# The sharp front in the saturation exposure of a deep hole

A cylindrical hole has diameter $d$, depth $L$ and aspect ratio $a=L/d$. In the modification step its walls and floor each take up $K$ molecules per unit area. The fluence $\Phi$ is the number of molecules that strike a unit area of the mouth plane during the step. A sharp-front balance gives the fluence that saturates the hole:

$$\Phi_{\text{sharp}}=K\left(1+\frac{19a}{4}+\frac{3a^2}{2}\right).$$

The assumption examined here is the sharpness itself: each molecule that passes the filled part of the wall is booked as landing exactly at the edge of that part. Dropping it lowers the fluence by $2aK$ to first order.

## Premises

- Molecules collide with the surface and not with each other, and they leave a filled surface with a cosine distribution.
- A molecule that strikes an area with bare sites left is taken up. A filled area returns every molecule.
- The hole keeps its diameter, and reaction products do not hinder the reactant.
- At each position of the front the flow is steady.
- A tube of length $x$ with filled walls, whose far end returns nothing, passes the fraction $1/(1+3x/(4d))$ of the molecules that enter its mouth.

## Where the assumption enters

Let $s=x/d$ be the depth, in diameters, down to which the wall is full. Count uptake by $\nu$, the number of molecules taken up divided by $K\pi d^2/4$. The floor then holds 1 unit. The wall holds $\pi dL/(\pi d^2/4)=4a$ units, so the total is $4a+1$.

One unit of uptake costs a mouth fluence equal to $K$ divided by the transmitted fraction. Therefore

$$\frac{\Phi}{K}=\int_0^{4a+1}\left(1+\frac{3s}{4}\right)d\nu .$$

This integral needs $s$ as a function of $\nu$, and here the assumption enters. If every transmitted molecule lands at the front, then $d\nu=4\,ds$ on the wall. The floor fills afterwards, at $s=a$:

$$\frac{\Phi_{\text{sharp}}}{K}=4\int_0^a\left(1+\frac{3s}{4}\right)ds+1+\frac{3a}{4}
=1+\frac{19a}{4}+\frac{3a^2}{2}.$$

## How far past the front a molecule lands

Now let the molecules fly on. As a further premise, they cross the front plane uniformly over its area and with a cosine distribution.

A molecule with angle $\theta$ to the axis has moved sideways by $zd\tan\theta$ when it is $zd$ below the plane. Write this sideways shift as $td$. The fraction of starting points from which the molecule is still inside the tube is the overlap of two discs shifted by $td$, divided by the disc area:

$$A(t)=\frac{2}{\pi}\left(\arccos t-t\sqrt{1-t^2}\right),\qquad A'(t)=-\frac{4}{\pi}\sqrt{1-t^2}.$$

The cosine law gives the probability $\sin^2\theta=t^2/(z^2+t^2)$ for an angle smaller than $\theta$. Averaging $A$ over the angles and integrating by parts gives the fraction still in flight at depth $zd$:

$$F(z)=\frac{4}{\pi}\int_0^1\frac{t^2\sqrt{1-t^2}}{z^2+t^2}\,dt
=\left(\sqrt{1+z^2}-z\right)^2 .$$

The mean landing depth, in diameters, is the integral of this fraction:

$$\bar z=\int_0^\infty F(z)\,dz=\frac{2}{3}.$$

A direct average confirms it. The mean of $\cot\theta$ under the cosine law is $\pi/2$, and the mean sideways distance to the wall is $4d/(3\pi)$. Their product is $2d/3$.

## The first correction

A molecule that lands at depth $y$, in diameters, crossed the front at $s=y-z$. Add up the landing depths of all molecules. The wall contributes $4\int_0^a y\,dy=2a^2$ and the floor contributes $a$. This sum is fixed by the sites, whatever the order in which they fill.

The flights past the front contribute $\tfrac23\cdot 4a$ to that sum, apart from terms that grow more slowly than $a$. What remains belongs to the front positions:

$$\int s\,d\nu = 2a^2+a-\frac{8a}{3}+\dots$$

Insert this into the fluence integral. The term $-8a/3$ is multiplied by $3/4$, so

$$\boxed{\;\Delta\Phi=-2aK,\qquad
\Phi\simeq K\left(1+\frac{11a}{4}+\frac{3a^2}{2}\right)\;}$$

The correction is negative because the front lags behind the uptake. When a given number of sites is full, the molecules have had a shorter filled tube to cross than the sharp balance charges for. The constant 1 is carried over from the sharp balance; the correction fixes the coefficient of $a$, not the constant.

Relative to the leading term $3a^2/2$, the correction is $-4/(3a)$. It therefore fades as the hole gets deeper.

## What the floor changes

The floor cuts some flights short, and once full it returns molecules. Both effects have to grow more slowly than $a$ for the boxed result to stand.

**Steady advance.** Far from the mouth, let the front advance by one diameter for each diameter's worth of wall sites taken up. A strip at distance $zd$ ahead of the front has then collected the coverage $F(z)$. This equals 1 at the front, as it must, and falls with distance, so the wall fills in order. The sites already taken ahead of the front amount to $2/3$ of a diameter of full wall.

The plot below shows this coverage during steady advance, far from the mouth and the floor, with the full wall at negative $z$. The coverage falls to 0.172 one diameter ahead of the front and continues in a long tail. The vertical line at $z=2/3$ marks where a sharp front with the same total uptake would stand.

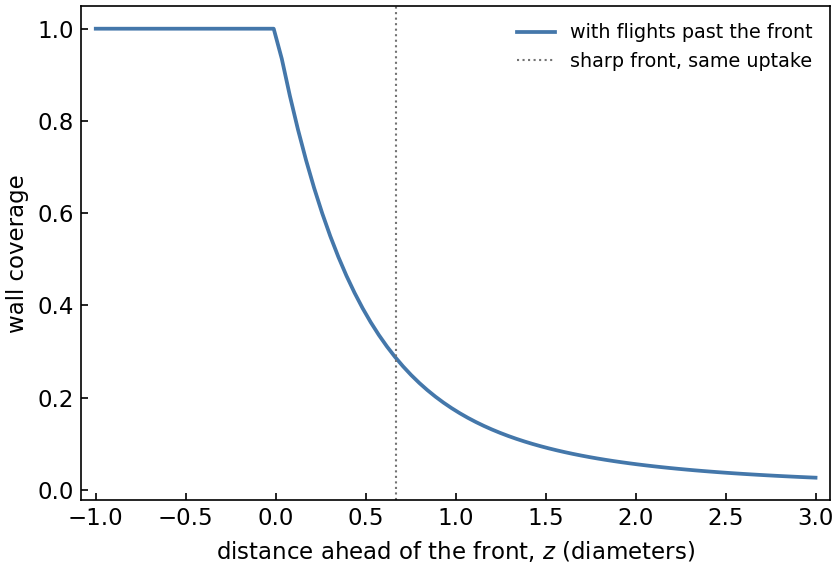

**Flights cut short.** With the front $h$ diameters above the floor, the floor shortens the mean flight by

$$T(h)=\int_h^\infty F(z)\,dz<\frac{1}{4h},$$

because $F(z)<1/(4z^2)$. The floor has received $4T(h)$ units by then, so it is full when $4T(h_0)=1$, which gives $h_0=$ 0.839. Up to that moment the shortened flights raise the fluence by

$$\frac34\cdot4K\int_{h_0}^{a}T(h)\,dh<\frac{3K}{4}\ln\frac{a}{h_0}.$$

This grows as a logarithm, more slowly than $2aK$.

**The last pocket.** After the floor is full, bare sites remain in a pocket at most $h_0$ diameters high. Their number, in units of $\nu$, does not grow with $a$. If the pocket keeps a fraction $c$ of the molecules that enter it, adding the flow resistances in series gives a cost of $3s/4+1/c$ per unit of uptake. The factor $3/4$ in front of $s$ is unchanged. A finite fluence into the pocket fills it, so the pocket alters the constant and not the coefficient of $a$.

**A second route to the same coefficient.** Follow the filling in time:

1. An initial supply of $8/3$ units builds up ahead of the front near the mouth.
2. The front then advances steadily to $s=a-h_0$ and takes up $4(a-h_0)$ units.
3. The remaining $4h_0-5/3$ units are taken up at $s\approx a$.

The terms linear in $a$ are

$$4a-3ah_0+\frac{3a}{4}\left(4h_0-\frac53\right)=\frac{11a}{4}.$$

The pocket height $h_0$ cancels, and the boxed coefficient returns.

## Size for BCl₃ in a tungsten-oxide-lined hole

BCl₃ converts the surface of a tungsten-oxide lining in a hole of aspect ratio 10. Let $K$ be the number of BCl₃ molecules taken up per unit area of lining. In units of $K$, the correction depends on the aspect ratio alone:

| Quantity | Value in units of $K$ |
|---|---|
| Sharp-front fluence | 198.5 |
| First correction | −20 |
| Fluence with the first correction | 178.5 |
| Upper bound on the logarithmic floor term | +1.86 |

The first correction lowers the sharp-front exposure by 10.1 %. The logarithmic floor term has the opposite sign, and its bound is smaller than the correction.

For a dose time, take a model lining with an assumed $K$ of 5 × 10¹⁸ m⁻², an assumed BCl₃ partial pressure of 1 Pa at the mouth and an assumed gas temperature of 500 K. With a molecular mass $m$ of 117.17 amu, kinetic theory gives the flux onto the mouth plane:

$$J=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}}.$$

Its value is 1.09 × 10²² m⁻² s⁻¹. The sharp balance then asks for a dose of 91.2 ms. With the first correction the dose is 82.0 ms, a reduction of 9.19 ms. These times belong to the model lining, since they scale with the assumed $K$ and inversely with the assumed pressure. The percentage does not depend on either.

The same formulas show how the correction changes with depth:

| Aspect ratio | Sharp-front fluence / $K$ | First correction / $K$ | Reduction in % |
|---|---|---|---|
| 10 | 198.5 | −20 | 10.1 |
| 20 | 696.0 | −40 | 5.75 |
| 40 | 2591 | −80 | 3.09 |

The fluence saved grows in proportion to the aspect ratio, while its share of the total falls.

## A rule for the balance

The correction can be built in from the start by booking each molecule at its mean landing depth $y=s+2/3$ instead of at the front. The cost per unit of uptake becomes

$$1+\frac34\left(y-\frac23\right)=\frac12+\frac{3y}{4}.$$

Integrated over the wall, this gives $2a+3a^2/2$ in place of $4a+3a^2/2$. The quadratic term, which comes from the resistance of the filled tube, is untouched. The sharp front charges a full unit of entrance resistance for each wall site, and the flight past the front takes half of it back.